THE SIEGERT RELATION AND ITS FINITE-EMITTER CORRECTIONS

Conventions

E(t) is the positive-frequency part of the detected field with the carrier factor exp(−iω₀t) removed, scaled so that I = E†E is the count rate. Unless a problem says otherwise, E belongs to one polarisation and one spatial mode. The light is stationary. In Glauber's photodetection theory the rate of photon pairs with delay τ is a normally ordered, time-ordered moment. Define

g₁(τ) = ⟨E†(0)E(τ)⟩/⟨I⟩,
g₂(τ) = ⟨E†(0)E†(τ)E(τ)E(0)⟩/⟨I⟩².

Thus g₁(0) = 1. Formulas are written for τ ≥ 0, and g₂(−τ) = g₂(τ). For classical light E is a complex random variable and E† means E*.

Problem 1. Gaussian light

E(t) is a classical complex Gaussian process with zero mean. It is called circular if ⟨E(0)E(τ)⟩ = 0 for all τ. Find g₂(τ) with and without circularity. Check g₂(0) from the intensity distribution. Then treat unpolarised light.

Solution. Write E = E(0), E′ = E(τ). By Isserlis's theorem, a fourth moment of zero-mean Gaussian variables is the sum over the three pairings:

⟨E*E′*E′E⟩ = ⟨E*E⟩⟨E′*E′⟩ + ⟨E*E′⟩⟨E′*E⟩ + ⟨E*E′*⟩⟨E′E⟩.

Divide by ⟨I⟩² and set h(τ) = ⟨E(0)E(τ)⟩/⟨I⟩:

g₂(τ) = 1 + |g₁(τ)|² + |h(τ)|².  (1)

Circular light has h = 0, which leaves the Siegert relation

g₂(τ) = 1 + |g₁(τ)|².  (2)

Check: ⟨E²⟩ = 0 makes Re E and Im E uncorrelated with equal variance. The density in the complex plane is then proportional to exp(−|E|²/⟨I⟩), so P(I) = exp(−I/⟨I⟩)/⟨I⟩ and ⟨Iⁿ⟩ = n!⟨I⟩ⁿ. This gives g₂(0) = 2. A real Gaussian field has h(0) = 1 and g₂(0) = 3.

Take unpolarised light as two independent circular Gaussian components with equal mean intensity and the same g₁. Each has the intensity covariance (⟨I⟩/2)²|g₁|². The covariances add, so g₂ = 1 + |g₁|²/2. Equation (2) therefore rests on three premises: Gaussian statistics with zero mean, circularity, and a single mode including polarisation.

Problem 2. A finite number of independent emitters

Drop the Gaussian premise. Let E(t) = Σ c_j a_j(t), j = 1, …, N, where a_j is the classical amplitude or the lowering operator of emitter j and c_j is its constant coupling to the mode. Differences in travel time enter through the phases of the c_j and are dropped from the envelopes a_j(t). The incoming field in the detected mode is vacuum and does not contribute to the ordered moments. Premises:

(P1) The emitters are independent: operators of different emitters commute and their averages factorise.

(P2) The statistics of each emitter are unchanged by a_j → a_j exp(iθ). A moment of one emitter then vanishes unless it contains a_j† and a_j equally often.

(P3) All emitters have the same p = ⟨a_j†a_j⟩ and the same normalised correlation functions g₁ˢ, g₂ˢ.

Find g₁ and g₂ in terms of the weights w_j = |c_j|².

Solution. By P1 and P2 the cross terms of the second moment vanish:

⟨E†(0)E(τ)⟩ = p g₁ˢ(τ) Σ w_j.

Hence ⟨I⟩ = p Σ w_j and g₁ = g₁ˢ. The fourth moment is

Σ(j,k,l,m) c_j* c_k* c_l c_m ⟨a_j†(0) a_k†(τ) a_l(τ) a_m(0)⟩.

P2 leaves three classes of terms:

• Self terms, j = k = l = m: p² g₂ˢ Σ w_j².
• Direct terms, j = m ≠ k = l: p² Σ(j≠k) w_j w_k.
• Exchange terms, j = l ≠ k = m: p² |g₁|² Σ(j≠k) w_j w_k.

Here Σ(j≠k) runs over ordered pairs, so Σ(j≠k) w_j w_k = (Σ w_j)² − Σ w_j². Define the effective emitter number

Nₑ = (Σ w_j)²/Σ w_j².  (3)

The weights are non-negative, so Nₑ ≥ 1. The Cauchy–Schwarz inequality gives Nₑ ≤ N, with equality for equal weights. Dividing the three classes by ⟨I⟩² gives

g₂(τ) = g₂ˢ(τ)/Nₑ + (1 − 1/Nₑ)[1 + |g₁(τ)|²].  (4)

Equivalently,

g₂ − (1 + |g₁|²) = [g₂ˢ − (1 + |g₁|²)]/Nₑ.  (5)

The ensemble departs from the Siegert relation by the departure of one emitter divided by Nₑ. For finite g₂ˢ, equation (2) returns as Nₑ → ∞. The phases of the c_j have dropped out, so at given weights the positions of the emitters do not matter.

Problem 3. Classical phasors and single-photon emitters

Evaluate g₂(0) for (a) phasors a_j = exp(iφ_j) with independent, uniformly distributed phases, and (b) two-level emitters, a_j = σ_j = |0⟩⟨1|, each in a mixture of ground state |0⟩ and excited state |1⟩. (c) Decide when the light of (b) violates the classical bound on g₂(0). (d) Find the higher equal-time moments in (b) for equal weights.

Solution. (a) A phasor has constant intensity, so g₂ˢ = 1. From (4),

g₂(0) = 2 − 1/Nₑ, or 2 − 1/N for equal weights.  (6)

(b) A mixture of |0⟩ and |1⟩ satisfies P2 at equal times. Since σ² = 0, one emitter cannot supply two photons at once, and g₂ˢ(0) = 0. From (4),

g₂(0) = 2(1 − 1/Nₑ), or 2(1 − 1/N) for equal weights.  (7)

For equal weights the direct and exchange terms together number 2N(N − 1). Each of the N self terms adds 2 for a circular Gaussian emitter, 1 for a phasor and 0 for a two-level emitter. The totals 2N², 2N² − N and 2N² − 2N reproduce (2), (6) and (7) at τ = 0.

(c) Classically g₂(0) − 1 is the intensity variance divided by ⟨I⟩², so g₂(0) ≥ 1. Equation (7) violates this bound for Nₑ < 2 and respects it for Nₑ ≥ 2. Two emitters give

g₂(0) = 4w₁w₂/(w₁ + w₂)²,

which equals 1 for equal weights and is smaller for unequal ones.

(d) Set |c_j| = 1 and take n ≤ N. Because σ_j² = 0, Eⁿ is n! times the sum, over all sets of n different emitters, of the products of their c_jσ_j. In ⟨E†ⁿEⁿ⟩ each set must meet itself, and it then contributes pⁿ. There are N!/[n!(N − n)!] sets, so

gₙ(0) = ⟨E†ⁿEⁿ⟩/⟨I⟩ⁿ = n! N!/[(N − n)! Nⁿ].  (8)

For n > N the moment vanishes. At fixed n and N → ∞, (8) tends to the Gaussian value n! of Problem 1. Two equal emitters have g₂(0) = 1 but g₃(0) = 0, whereas a coherent state has gₙ(0) = 1 for every n.

Problem 4. Dependence on the delay

Each two-level emitter has transition frequency ω₀, decays at rate Γ and is pumped incoherently at rate R. It obeys its own Lindblad master equation with jump operators √Γ σ and √R σ†, without further dephasing. Find g₂(τ) for the ensemble.

Solution. Put γ = Γ + R. The master equation gives

dp/dt = R(1 − p) − Γp = R − γp,
d⟨σ⟩/dt = −(γ/2)⟨σ⟩.

The steady state is diagonal, with p = R/γ. The master equation is unchanged by σ → σ exp(iθ), so P2 holds at all delays. By the quantum regression theorem the field correlation decays like ⟨σ⟩:

g₁(τ) = exp(−γτ/2).

A detection leaves a single emitter in |0⟩. Its excited population then recovers as (R/γ)[1 − exp(−γτ)], and division by the steady value gives

g₂ˢ(τ) = 1 − exp(−γτ).

Insert both in (4):

g₂(τ) = 1 + (1 − 2/Nₑ) exp(−γτ).  (9)

The self terms dig a dip of depth 1/Nₑ. The exchange terms add a peak of height 1 − 1/Nₑ and the same width. The light is antibunched for Nₑ < 2 and bunched for Nₑ > 2. At Nₑ = 2 dip and peak cancel at every delay.

Problem 5. More than one spatial mode

N equal emitters obeying P1–P3 lie at positions z_j on an axis and radiate at wavelength λ, with k₀ = 2π/λ. Let u be the cosine of the angle between the axis and the direction of emission. A far-field slit passes one polarisation and the range −u₀ ≤ u ≤ u₀, over which the emission of a single emitter is taken as uniform. The detector adds the intensities of all these directions. Find g₂(τ).

Solution. In direction u the couplings are c_j(u) = exp(−ik₀uz_j). The two photons of a pair arrive in directions u and u′, and the fourth moment is averaged over each independently. The mean intensity, the self terms and the direct terms contain no phase and are unchanged. The exchange term of the pair j, k carries the factor

exp[ik₀u(z_j − z_k)] exp[−ik₀u′(z_j − z_k)].

Each exponential averages to

μ_jk = sinc[k₀u₀(z_j − z_k)], with sinc x = (sin x)/x.

With g₁ still denoting the single-emitter function,

g₂(τ) = g₂ˢ(τ)/N + 1 − 1/N + B|g₁(τ)|²,
B = (1/N²) Σ(j≠k) μ_jk².  (10)

For the pumped emitters of Problem 4 this becomes

g₂(τ) = 1 + (B − 1/N) exp(−γτ).  (11)

As u₀ → 0, all μ_jk → 1 and B → 1 − 1/N, which restores the single-mode result (9). If all μ_jk with j ≠ k vanish, then B = 0 and g₂(0) = 1 − 1/N. The factor 2 in (7) thus requires that the detector cannot tell the emitters apart by their spatial modes.

Problem 6. Background and finite time bins

Light with g₂(τ) = 1 + A exp(−γ|τ|) is split onto two detectors. At each, a fraction η of the mean count rate is signal and the rest is independent Poisson background. Coincidences are collected in a bin of width Δ centred on τ = 0 and are normalised to their value at long delay. Find the recorded value ḡ.

Solution. Signal–signal pairs have weight η² and correlation g₂. Pairs containing a background count have weight 1 − η² and correlation 1. The normalised coincidence rate is 1 + η²(g₂ − 1). Averaging exp(−γ|τ|) over −Δ/2 ≤ τ ≤ Δ/2 gives

ḡ = 1 + η²KA,
K = [1 − exp(−γΔ/2)]/(γΔ/2).  (12)

Since 0 < η²K < 1 for η > 0, the excess over 1 shrinks but keeps its sign. For the single-mode light of (9), A = 1 − 2/Nₑ, and (12) inverts to

Nₑ = 2/[1 − (ḡ − 1)/(η²K)].  (13)

Problem 7. Emitters with a mean dipole

Keep independence but give up P2. Take equal weights and absorb the phase of c_j into a_j, so that E = Σ a_j. Let

a_j² = 0, ⟨a_j†a_j⟩ = p, ⟨a_j⟩ = √(fp) exp(iθ_j),

with a coherent fraction 0 ≤ f < 1. Find g₂(0). Specialise to equal phases and to alternating phases.

Solution. Define

S₁ = Σ exp(iθ_j), S₂ = Σ exp(2iθ_j),
X = Σ(j≠k) exp[i(θ_k − θ_j)] = |S₁|² − N.

Then ⟨I⟩ = p(N + fX). In the fourth moment Σ ⟨a_j†a_k†a_l a_m⟩, terms with j = k or l = m vanish. Sort the rest by the number of emitters that the pairs (j, k) and (l, m) share:

• Two shared: 2N(N − 1)p².
• One shared: 4(N − 2)fp²X. The shared emitter has four placements and can be any of the N − 2 that differ from the other two.
• None shared: f²p²Q, where Q is the sum of exp[i(θ_l + θ_m − θ_j − θ_k)] over four different indices.

To find Q, note that Σ(l≠m) exp[i(θ_l + θ_m)] = S₁² − S₂. Sorting its squared modulus in the same way gives

|S₁² − S₂|² = 2N(N − 1) + 4(N − 2)X + Q.

Eliminate Q:

g₂(0) = [2N(N − 1)(1 − f²) + 4f(1 − f)(N − 2)X + f²|S₁² − S₂|²]/(N + fX)².  (14)

For f = 0 this is (7). For N = 2 it reduces to 1/[1 + f cos(θ₁ − θ₂)]².

Equal phases, θ_j = 0: here X = S₁² − S₂ = N(N − 1), and

g₂(0) = (1 − 1/N)[2 + 4f(N − 2) + f²(N − 2)(N − 3)]/[1 + f(N − 1)]².  (15)

Its derivative with respect to f is

−2(1 − 1/N)[2 + f(N − 2)(N + 1)]/[1 + f(N − 1)]³,

which is negative for N ≥ 2. So (15) falls steadily below (7) as f grows. At fixed f > 0 it tends to 1 as N → ∞.

Alternating phases, θ_j = jπ with N even: here S₁ = 0, S₂ = N and X = −N, and

g₂(0) = 2(1 − 1/N) + 4f/[N(1 − f)] + f²/(1 − f)².  (16)

This exceeds (7) for f > 0 and tends to 2 + f²/(1 − f)² as N → ∞. The mean field vanishes, but ⟨E²⟩ = fp(S₁² − S₂) = −Nfp while ⟨I⟩ = Np(1 − f). Hence |h(0)| = f/(1 − f), and the limit has the non-circular form (1). Independence and large N therefore do not suffice for the Siegert relation.

Problem 8. An incoherently pumped string of Ca⁺ ions

Model a string of 2 to 20 trapped Ca⁺ ions as the independent two-level emitters of Problem 4, at rest at the equally spaced positions z_j = [j − (N + 1)/2]d. One polarisation is detected. The assumed parameters are λ = 400 nm, d = 5 μm, Γ = 1.5 × 10⁸ s⁻¹ and R = 5 × 10⁷ s⁻¹; all results belong to this model. Find g₂(0) for

(a) one mode with equal weights;
(b) a single-mode fibre with weights w_j = exp(−2z_j²/W²) and an assumed waist W = 25 μm;
(c) the slit of Problem 5 with an assumed u₀ = 0.01.

(d) Find the value recorded behind the fibre for an assumed η = 0.95 and an assumed bin width Δ = 2 ns. Which ion number best fits a reading ḡ = 1.54?

Solution. In all three arrangements g₂ − 1 decays with the time constant 1/γ = 5 ns. Case (a) is (7) with Nₑ = N. Case (b) is (7) with Nₑ from (3). In case (c) the separation nd occurs for 2(N − n) ordered pairs, so (10) gives

g₂(0) = 1 − 1/N + (2/N²) Σ(n = 1, …, N − 1) (N − n) sinc²(nx),

with x = k₀u₀d = 0.785. For (d), equation (12) gives K = 0.906 and η²K = 0.818. The column "phasors" is (6) with equal weights.

N | phasors | (a) | Nₑ in (b) | (b) | (c) | ḡ in (d)
2 | 1.500 | 1.000 | 2.00 | 1.000 | 0.905 | 1.000
3 | 1.667 | 1.333 | 3.00 | 1.332 | 1.117 | 1.272
5 | 1.800 | 1.600 | 4.92 | 1.593 | 1.171 | 1.485
10 | 1.900 | 1.800 | 8.13 | 1.754 | 1.131 | 1.617
20 | 1.950 | 1.900 | 8.86 | 1.774 | 1.080 | 1.633

(a) The ions lie 1/N below the phasors and 2/N below the Siegert value 2.

(b) Ions far outside the waist carry little weight, and Nₑ saturates. Replacing the sums in (3) by integrals over the whole axis gives Σ w_j ≈ √(π/2) W/d and Σ w_j² ≈ √π W/(2d). Hence Nₑ ≈ √π W/d = 8.86, which matches the sum for 20 ions to one part in a thousand. The waist then sets the departure from the Siegert value.

(c) Two ions fall below the classical bound, because μ₁₂² < 1. The value rises from 2 to 5 ions and is lower again at 10 and 20, since widely separated pairs add little to B. Opening the slit to u₀ = λ/(2d) = 0.040 makes x = π. Then B = 0, and g₂(0) = 1 − 1/N lies below 1 for the whole range of ion numbers.

(d) Equation (13) turns the reading into Nₑ = 5.89. For 5, 6 and 7 ions, (3) gives 4.92, 5.79 and 6.57. The best fit is 6 ions.

Problem 9. The same string driven by a laser

Replace the pump by a resonant laser. In the rotating frame each ion has H = (ħΩ/2)(σ + σ†), with an assumed saturation parameter s = 2Ω²/Γ² = 1. One mode is detected with equal weights, at right angles to the laser beam. The difference q of the laser and detection wave vectors then has modulus √2 k₀. The orientation of the string sets the phase step δ = q_z d between neighbours.

Each ion has mass M = 40 amu. Assume that it moves about its site as an independent isotropic oscillator, in a thermal state uncorrelated with its internal state, and omit Doppler shifts from the internal dynamics. The assumed oscillation frequency is ω/2π = 1 MHz and the assumed temperature T = 0.5 mK.

Find g₂(0) for δ = 0 and δ = π (modulo 2π). For 20 ions at δ = 0, find the s that brings g₂(0) within a fraction 0.01 of (7).

Solution. The optical Bloch equations are

dp/dt = −Γp − Ω Im⟨σ⟩,
d⟨σ⟩/dt = −(Γ/2)⟨σ⟩ + i(Ω/2)(2p − 1).

Their steady state is p = s/[2(1 + s)] and ⟨σ⟩ = −i(Ω/Γ)/(1 + s), so |⟨σ⟩|²/p = 1/(1 + s).

With r_j the position of ion j, the amplitude is a_j = σ_j exp(iq·r_j). It satisfies a_j² = 0 and ⟨a_j†a_j⟩ = p, so Problem 7 applies, with θ_j = jδ up to a common phase that drops out of (14). The thermal displacement ξ along q is Gaussian with variance

⟨ξ²⟩ = [ħ/(2Mω)] coth[ħω/(2k_BT)].

Averaging over it multiplies ⟨a_j⟩ by exp(−q²⟨ξ²⟩/2). Therefore

f = exp(−q²⟨ξ²⟩)/(1 + s).  (17)

The model gives √⟨ξ²⟩ = 51.3 nm, exp(−q²⟨ξ²⟩) = 0.272 and f = 0.136. Equations (7), (15) and (16) yield:

N | f = 0 | δ = 0 | δ = π
2 | 1.000 | 0.775 | 1.340
4 | 1.500 | 1.182 | 1.683
6 | 1.667 | 1.298 | 1.797
10 | 1.800 | 1.344 | 1.888
20 | 1.900 | 1.290 | 1.956

Two ions give 1/(1 + f)² at δ = 0 and 1/(1 − f)² at δ = π, so the geometry decides whether they violate the classical bound. At δ = 0, 20 ions lie further from the Siegert value than 10 ions do.

Only the light without a mean dipole approaches the Siegert value as the string grows: at δ = 0, g₂(0) passes through a maximum and falls back towards 1, while at δ = π it rises past 2 towards 2.025. The curves show (7), (15) and (16) against N, the last two at the fixed f = 0.136 that belongs to s = 1 and T = 0.5 mK. They are continued beyond the table to show these limits and apply at whole N, which must be even for δ = π.

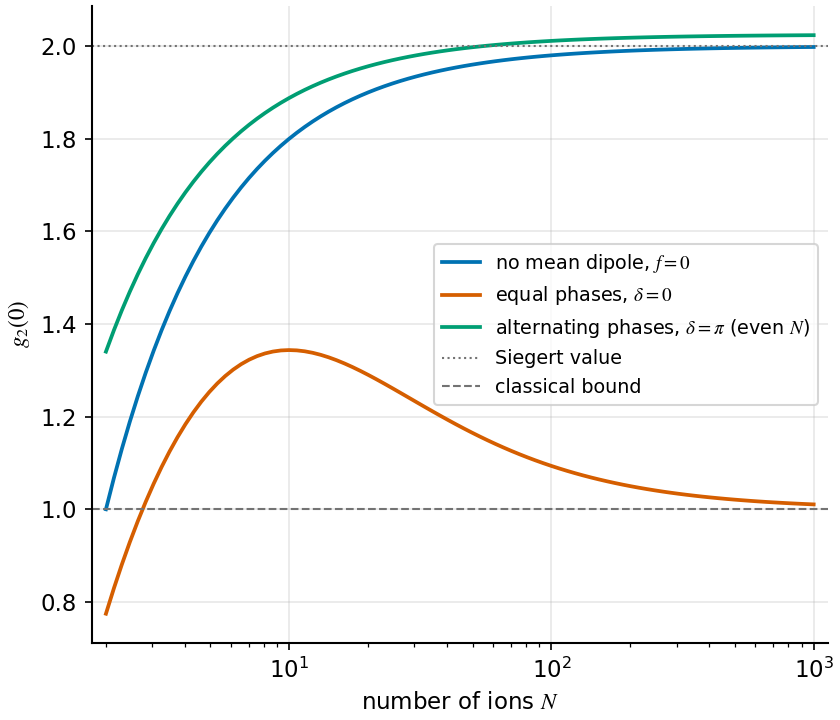

Since (15) decreases with f, the tolerance sets an upper limit on f. Equating (15) to 0.99 times 2(1 − 1/N) at N = 20 gives f = 0.00408. By (17), the string of 20 ions at δ = 0 follows g₂(0) = 2(1 − 1/N) within the tolerance for s ≥ 65.8.